# The collector-edge assumption behind the fastest base profile

## The result and its premise

Let $x$ run from the emitter edge of the neutral base, $x=0$, to its collector edge, $x=W_B$. Electrons travel towards positive $x$, and $\Phi>0$ is their particle flux per unit area. The base is p-type with acceptor density $N_A(x)$ and intrinsic density $n_i(x)$. The profile enters through

$$g(x)=\frac{n_i^2(x)}{N_A(x)} .$$

Suppose that the electron diffusion coefficient $D_n$ is constant and that $g$ may vary by at most a ratio $r$ across the base. The minimum transit time is then

$$\tau_{B,\min}=\frac{W_B^2}{D_n\,\Lambda},\qquad \Lambda=2+\ln r .$$

It belongs to a profile in which $g$ is flat, then rises exponentially by the factor $r$, then is flat again. Each flat part has width $W_B/\Lambda$.

This result contains the boundary condition $n(W_B)=0$: the electron density vanishes at the collector edge. A flux $\Phi$ through a plane where the density is zero requires an infinite mean velocity there. The text below replaces that velocity by a finite value $v$, derives the correction, and evaluates it for a SiGe base with a Ge-induced ratio $r=50$.

## Where the assumption enters

The transport premises are steady state, low injection ($p=N_A$), nondegenerate carriers, no recombination in the base and no hole current. The last premise makes the hole quasi-Fermi level flat. With

$$np=n_i^2\exp\!\left(\frac{E_{Fn}-E_{Fp}}{k_BT}\right)$$

and the Einstein relation, the electron flux driven by the gradient of $E_{Fn}$ becomes

$$\Phi=-D_n\,n\,\frac{d}{dx}\ln\frac{n}{g}=-D_n\,g\,\frac{d}{dx}\!\left(\frac{n}{g}\right).$$

Without recombination $\Phi$ is independent of $x$. Integration from $x$ to $W_B$ gives

$$n(x)=g(x)\left[\frac{n(W_B)}{g(W_B)}+\frac{\Phi}{D_n}\int_x^{W_B}\frac{dy}{g(y)}\right].$$

The first term in the bracket is the integration constant, and this is the place where the assumption acts. Setting $n(W_B)=0$ deletes the term. A finite exit velocity sets $n(W_B)=\Phi/v$ instead.

The transit time is the stored electron number per unit area divided by the flux, $\tau_B=\Phi^{-1}\int_0^{W_B}n\,dx$. With the length

$$\ell=\frac{D_n}{v}$$

it reads

$$D_n\tau_B=\int_0^{W_B}g(x)\left[\int_x^{W_B}\frac{dy}{g(y)}+\frac{\ell}{g(W_B)}\right]dx .$$

The double integral is the diffusion part, and the term with $\ell$ is the exit part. The limit $v\to\infty$ restores the original problem.

## First correction for the original profile

Keep the profile that is optimal for $\ell=0$, and write $a_0=W_B/\Lambda$ for the width of each flat part. The ramp then has width $a_0\ln r$, so $g$ grows in it as $e^{x/a_0}$. The exit part needs the integral of $g(x)/g(W_B)$, which has three contributions:

- The flat part at the emitter gives $a_0/r$.
- The ramp gives $a_0(1-1/r)$.
- The flat part at the collector gives $a_0$.

Their sum is $2a_0$, and the ratio $r$ survives only inside $a_0$. The added time is therefore

$$\Delta\tau_B=\frac{2a_0}{v}=\frac{2W_B}{v\,\Lambda},\qquad \frac{\Delta\tau_B}{\tau_{B,\min}}=\frac{2\ell}{W_B}=\frac{2D_n}{vW_B}.$$

The relative correction does not depend on $r$. A uniform base, with $g$ constant, has $\tau_B=W_B^2/(2D_n)+W_B/v$, and its relative correction is also $2\ell/W_B$. The speed advantage of the original three-part profile over a uniform base thus stays at the factor $\Lambda/2$ for every $v$.

## Does the optimum itself move?

A finite $v$ changes the quantity being minimised, so the best profile may change too. Scale $g$ so that the allowed range is $1\le g\le r$, and write $g=e^{u}$ with $0\le u\le\ln r$.

**A lower bound.** Since $g(W_B)\le r$, replacing $\ell/g(W_B)$ by $\ell/r$ cannot increase $D_n\tau_B$. This yields the lower bound

$$B[u]=\int_0^{W_B}\!dx\int_x^{W_B}\!dy\;e^{u(x)-u(y)}+\frac{\ell}{r}\int_0^{W_B}e^{u(x)}dx ,$$

which equals $D_n\tau_B$ whenever $g(W_B)=r$. Each integrand is the exponential of a linear expression in $u$, so $B$ is convex.

**The first variation.** Define

$$P(x)=\int_0^x g\,dy,\qquad Q(x)=\int_x^{W_B}\frac{dy}{g}+\frac{\ell}{r}.$$

A change $\delta u(x)$ alters $B$ to first order by

$$\delta B=\int_0^{W_B}S\,\delta u\,dx,\qquad S=gQ-\frac{P}{g}.$$

A convex functional lies on or above its tangent. A profile is therefore a global minimum of $B$ if $S\,\delta u\ge0$ for every permitted change. This requires $S\ge0$ where $u$ sits at its lower bound, $S=0$ where $u$ is free, and $S\le0$ where $u$ sits at its upper bound.

**The solution.** Try a first flat part of width $a$, a ramp $g=e^{(x-a)/a}$ of width $a\ln r$, and a last flat part of width $a-\ell$. The widths must add up to $W_B$, so

$$a=\frac{W_B+\ell}{\Lambda}.$$

Let $x_2=a+a\ln r$ be the end of the ramp. Direct integration gives:

| Part | $gQ$ | $P/g$ | $S$ |
|---|---|---|---|
| First flat, $g=1$ | $2a-x$ | $x$ | $2(a-x)\ge0$ |
| Ramp | $a$ | $a$ | $0$ |
| Last flat, $g=r$ | $a-(x-x_2)$ | $a+(x-x_2)$ | $-2(x-x_2)\le0$ |

All three conditions hold, and $g(W_B)=r$, so the bound is attained. The last flat part needs a non-negative width, $\ell\le a$, which is the same as

$$W_B\ge(1+\ln r)\,\ell .$$

Under this condition the profile is the global optimum. Setting $\ell=0$ proves the original result as well.

**The minimum time.** The value of $B$ is the integral of $gQ$ over the base. The three parts contribute $\tfrac32a^2$, $a^2\ln r$ and $\tfrac12(a^2-\ell^2)$. Hence

$$\tau_{B,\min}(v)=\frac{1}{D_n}\left[\frac{(W_B+\ell)^2}{\Lambda}-\frac{\ell^2}{2}\right].$$

Expanding the square separates the orders in $\ell$:

$$D_n\tau_{B,\min}(v)=\frac{W_B^2}{\Lambda}+\frac{2W_B\ell}{\Lambda}-\frac{\ln r}{2\Lambda}\,\ell^2 .$$

The linear term is the correction already found for the unchanged profile. Re-optimising the base affects the time only at second order, and it saves $\ell^2\ln r/(2\Lambda D_n)$.

## What the new profile does

The electron density is $n=\Phi\,gQ/D_n$, so the column $gQ$ in the table is also a density plot in words. The density falls linearly from $2a\Phi/D_n$ to $a\Phi/D_n$ in the first flat part. It stays constant along the ramp, then falls linearly again and reaches $\ell\Phi/D_n=\Phi/v$ at the collector edge. Extended beyond that edge, the last straight line would reach zero at $x=W_B+\ell$. The length $\ell$ is thus an extrapolation length, and the optimum is that of a base of width $W_B+\ell$ whose last stretch $\ell$ has been cut off.

The condition $\ell\le a$ has a direct meaning too. Written as drift plus diffusion, the flux is

$$\Phi=-D_n\frac{dn}{dx}+n\,D_n\frac{d\ln g}{dx}.$$

The drift velocity in the ramp is therefore $D_n/a$, and $\ell\le a$ states that it does not exceed the exit velocity $v$.

## Size in a SiGe base with $r=50$

Take a model SiGe base of width $W_B=50$ nm at $300$ K. The acceptor density is uniform, so the germanium grading alone produces the ratio in $n_i^2$. With position-independent effective densities of states, $n_i^2\propto e^{-E_g/k_BT}$, and the gap must fall towards the collector by $k_BT\ln r=101$ meV.

The transport parameters are assumed: $D_n=5$ cm²/s and $v=10^{7}$ cm/s. The times below are results of this model.

The exit length is $\ell=5$ nm, and $\Lambda=5.91$. The three-part optimum with a non-negative last flat part requires $W_B\ge24.6$ nm, which the chosen width satisfies.

With $n(W_B)=0$ the minimum time is $0.846$ ps. The first correction adds $0.169$ ps, or $20$ % of that time. Re-optimisation then recovers $0.0165$ ps, which is $9.78$ % of the first correction.

The layer widths change as follows:

| Part of the base | Optimum for $n(W_B)=0$ | Optimum for finite $v$ |
|---|---|---|
| First flat part (nm) | 8.46 | 9.30 |
| Ramp (nm) | 33.09 | 36.39 |
| Last flat part (nm) | 8.46 | 4.30 |

The last flat part gives up width to the other two. The drift velocity in the new ramp is $5.37 \times 10^{6}$ cm/s, below the assumed exit velocity.

With a finite exit velocity the optimum has a higher and wider density plateau along the ramp, and its density stays above zero at the collector edge. The curves show the scaled density $D_n n/(\Phi W_B)$ across the base for the two optima in the table, with $r=50$ for both and $\ell/W_B=0.100$ for the finite-$v$ case.

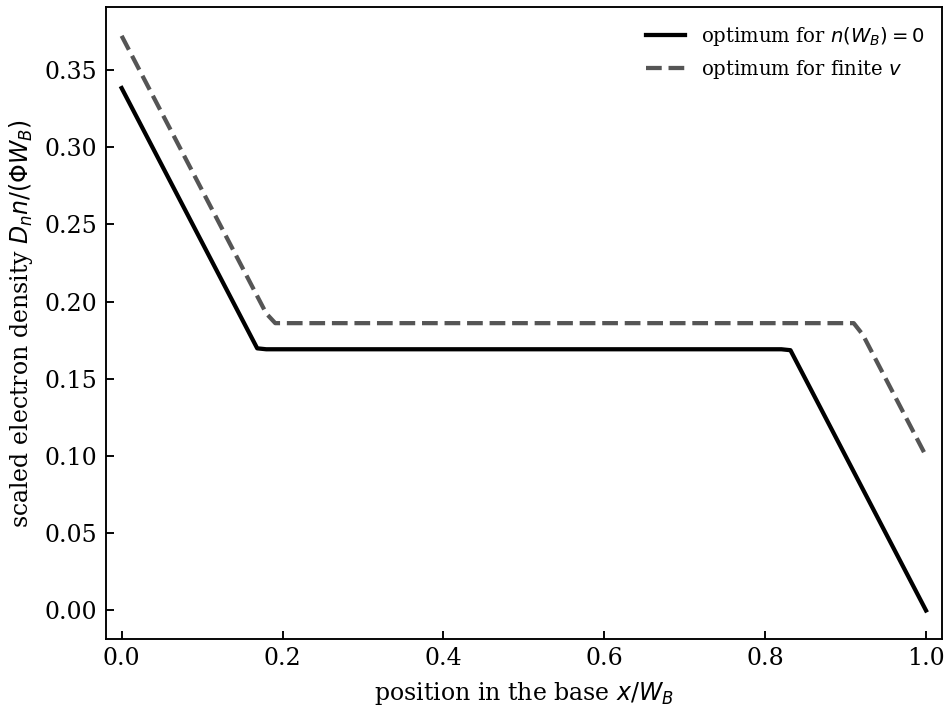

A comparison with two simpler profiles shows how the diffusion and exit parts trade against each other. For a single exponential ramp across the whole base, the two parts are

$$\tau_{\rm diff}=\frac{W_B^2}{D_n\ln r}\left[1-\frac{1-1/r}{\ln r}\right],\qquad \tau_{\rm exit}=\frac{W_B}{v}\,\frac{1-1/r}{\ln r}.$$

For the re-optimised profile the exit part is $(2a-\ell)/v$.

| Profile | Diffusion part (ps) | Exit part (ps) | Total (ps) |
|---|---|---|---|
| Uniform | 2.500 | 0.500 | 3.000 |
| Single ramp | 0.958 | 0.125 | 1.083 |
| Three parts, optimum for $n(W_B)=0$ | 0.846 | 0.169 | 1.015 |
| Three parts, re-optimised | 0.862 | 0.136 | 0.998 |

The single ramp has a smaller exit part than either three-part profile, because it has no flat layer at the collector in which the edge density is stored. Its larger diffusion part outweighs this advantage here. The re-optimised profile accepts a slightly longer diffusion part in return for a shorter exit part.

## Using the correction in a base design

1. Compute $\ell=D_n/v$ and check that $W_B\ge(1+\ln r)\ell$.
2. Multiply the ideal minimum time by $1+2\ell/W_B$. This is the full model time for the original profile, and the first-order time for the re-optimised one.
3. For the re-optimised layer widths, use $a=(W_B+\ell)/\Lambda$ for the first flat part, $a\ln r$ for the ramp and $a-\ell$ for the last flat part.

At fixed $D_n$ and $v$, the relative correction grows as $1/W_B$. It equals one tenth at $W_B=20\,\ell$, which is $100$ nm for the assumed parameters. Halving the base width divides the ideal time by four but the first correction only by two.